Inverse logarithmic growth from a two-site hopping model

A titanium film is oxidised, and a fluoride step then strips the oxide. The oxide removed per cycle is set by how thick the layer grows during the oxidation time t. When a fixed potential drives ions across the layer, the field falls as the layer thickens. A single barrier between two sites is enough to give the resulting growth law.

The model

The oxide is a flat layer of thickness x. The metal side lies at a potential V > 0 above the outer surface. V is held fixed and the layer carries no space charge, so the field is V/x and points outwards. Growth is carried by positive ions of charge q.

Two neighbouring ion sites lie inside the oxide next to the metal, a distance a apart along the field. Without a field they are separated by a barrier of height B with a sharp top midway, and the energy varies linearly between each site and the top. The inner site is refilled from the metal at once. The outer site is emptied at once, because the ion moves on and forms oxide at the surface. There is therefore no return hop.

The field tilts the energy profile. Over the half distance a/2 it lowers the top by qaV/(2x) relative to the inner site. As long as this is less than B, the top stays midway and the hopping rate is

k = ν exp[−(B − qaV/(2x))/(k_B T)],

with an attempt frequency ν independent of the field. The mean waiting time is 1/k. Let b be the thickness gained when every inner site has sent out one ion. Averaged over many such pairs of sites, with x treated as continuous, the growth rate is bk:

dx/dt = u0 exp(x1/x),   (1)
u0 = νb exp[−B/(k_B T)],   x1 = qaV/(2k_B T).

Within the model, equation (1) needs no high-field approximation. If instead both sites were equally occupied and return hops were open, the return barrier would be B + qaV/(2x). The net growth rate would then be u0[exp(x1/x) − exp(−x1/x)]. Its relative difference from (1) is −exp(−2x1/x), which vanishes as x1/x → ∞. Two-way hopping thus reaches the same law at high field.

Solution in closed form

Each cycle starts with a thickness x0, to which the fluoride step is assumed to return the layer. Define z = x1/x and z0 = x1/x0. Separating variables in (1) and substituting p = x1/y for the running thickness y gives

u0 t/x1 = g(z) − g(z0),   (2)
g(z) = ∫_z^∞ exp(−p)/p² dp = exp(−z)/z − E₁(z),

where E₁(z) = ∫_z^∞ exp(−p)/p dp is the exponential integral. Equation (2) is the exact solution for t as a function of x.

The inverse logarithmic law

Integrating by parts with exp(−p) as the integrated factor gives

g(z) = exp(−z)/z² − 2 ∫_z^∞ exp(−p)/p³ dp.

In the last integral 1/p³ ≤ 1/(zp²), so the integral lies between 0 and g(z)/z. Hence

[exp(−z)/z²]/(1 + 2/z) < g(z) < exp(−z)/z².   (3)

Shifting the integration variable also shows that g(z0) < exp[−(z0 − z)] g(z) for x > x0.

Now define the number

σ = z² exp(z) [g(z) − g(z0)].   (4)

With (2), σ = (x1 u0 t/x²) exp(x1/x). Taking the logarithm gives an exact relation:

x1/x = −ln(x1 u0 t/x²) + ln σ.   (5)

The bounds on g confine σ:

{1 − exp[−(z0 − z)]}/(1 + 2/z) < σ < 1.   (6)

For fixed x > x0 and x1 → ∞, both z and z0 − z grow without limit, so σ → 1 and ln σ → 0. This gives the inverse logarithmic law for x ≪ x1 and x1(1/x0 − 1/x) ≫ 1:

x1/x = −ln(x1 u0 t/x²).   (7)

Equation (7) still contains x on both sides. Let W₀(y) be the positive solution w of w exp(w) = y for y > 0. Writing (7) as z² exp(z) = x1/(u0 t) and taking the square root gives

x_L = x1/{2 W₀[½ √(x1/(u0 t))]}.   (8)

The subscript L marks the thickness predicted by the law. Since z² exp(z) increases with z and σ < 1, x_L is smaller than the exact x at the same time.

Slope of the logarithmic plot

Differentiating (2) at fixed z0 gives d(u0 t/x1)/dz = −exp(−z)/z². Dividing by u0 t/x1 and using (4),

d(1/x)/d(−ln t) = σ/x1.   (9)

The same σ therefore fixes both the offset in (5) and the slope in (9). A plot of 1/x against −ln t has a slope below 1/x1, which tends to 1/x1 in the limit of (7). In terms of ln t itself, 1/x decreases.

Numbers for a model film

The temperature is 300 K and the starting thickness is 0.5 nm. The following values are assumed for a model film and are not data for titanium oxide: ion charge q = 2 e, jump length a = 0.3 nm, potential V = 1.0 V, barrier B = 1.2 eV, attempt frequency ν = 10¹³ s⁻¹ and thickness gain b = 0.25 nm. They give

x1 = 11.6 nm,   u0 = 1.73 × 10⁻⁸ nm/s.

At x0 the barrier is lowered by 0.600 eV, which is less than B. The lowering decreases as x grows, so the condition on the barrier holds throughout.

Three thicknesses show the comparison. Here t is the exact time from (2), and t_L = x² exp(−x1/x)/(x1 u0) is the time from (7), so that t/t_L = σ.

x = 0.8 nm: x1/x = 14.5, t = 1.41 s, t_L = 1.60 s, σ = 0.885
x = 1.0 nm: x1/x = 11.6, t = 39.1 s, t_L = 45.4 s, σ = 0.861
x = 1.2 nm: x1/x = 9.67, t = 379 s, t_L = 452 s, σ = 0.839

The law overestimates the time in each row, as (6) requires, and σ is closest to 1 for the thinnest layer. The error in thickness at given time is smaller than the error in time. At t = 39.1 s, equation (8) gives x_L = 0.9891 nm, while the exact thickness is 1.0 nm.

Thickness x is varied in the plot of σ = t/t_L for potentials V of 0.5 V, 1.0 V and 1.5 V, with T = 300 K, x0 = 0.5 nm and the other values of the model film held fixed. Each curve rises steeply from zero at x0 to a maximum below 1, then falls slowly as the layer thickens. A higher potential, and so a larger x1, brings σ closer to the value 1 of the inverse logarithmic law.

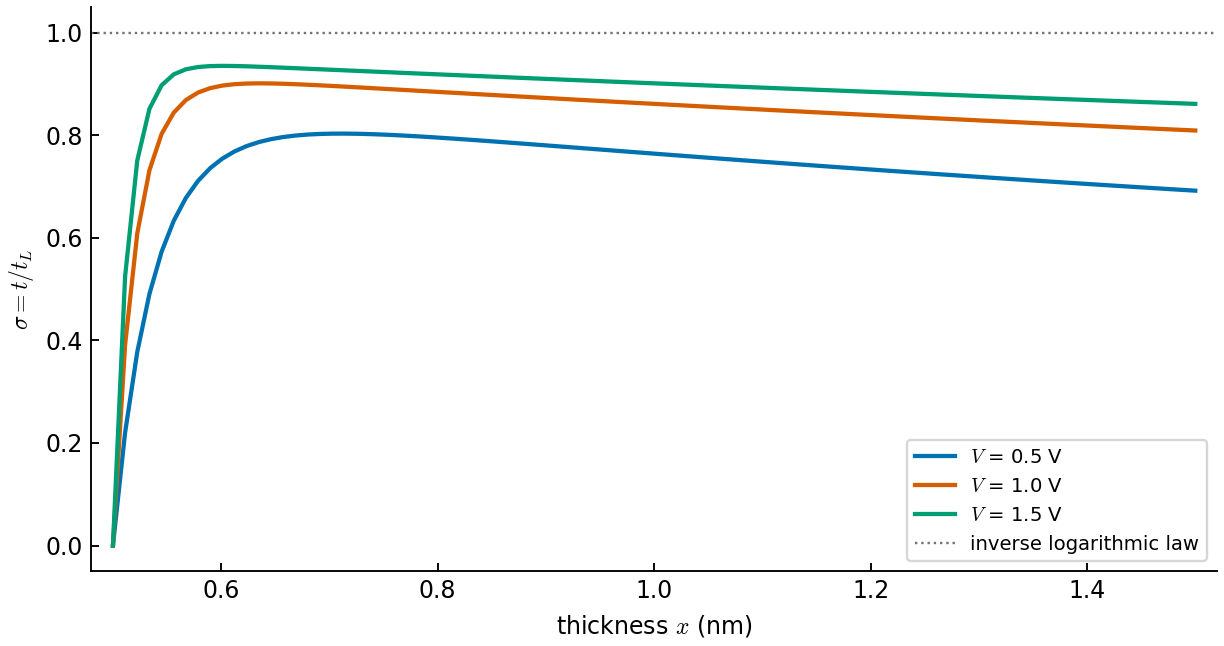

The last two rows also show what happens if x1 is read from a plot. The inverse slope of 1/x against −ln t between them is

ln(t₃/t₂)/(1/x₂ − 1/x₃) = 13.6 nm,

where the indices number the rows. This exceeds x1 because σ < 1 in (9). Keeping the factor x² of (7), and plotting 1/x against −ln(t/x²), gives 11.5 nm, which is closer to the model's x1 of 11.6 nm.

Consequence for the etch cycle

The fluoride step removes the oxide thickness x − x0. Raising x from 1.0 nm to 1.2 nm increases this removal by a factor of 1.40, but lengthens the oxidation by a factor of 9.71. Over this range the falling field makes the removal per cycle much less sensitive to the oxidation time than a proportional law would.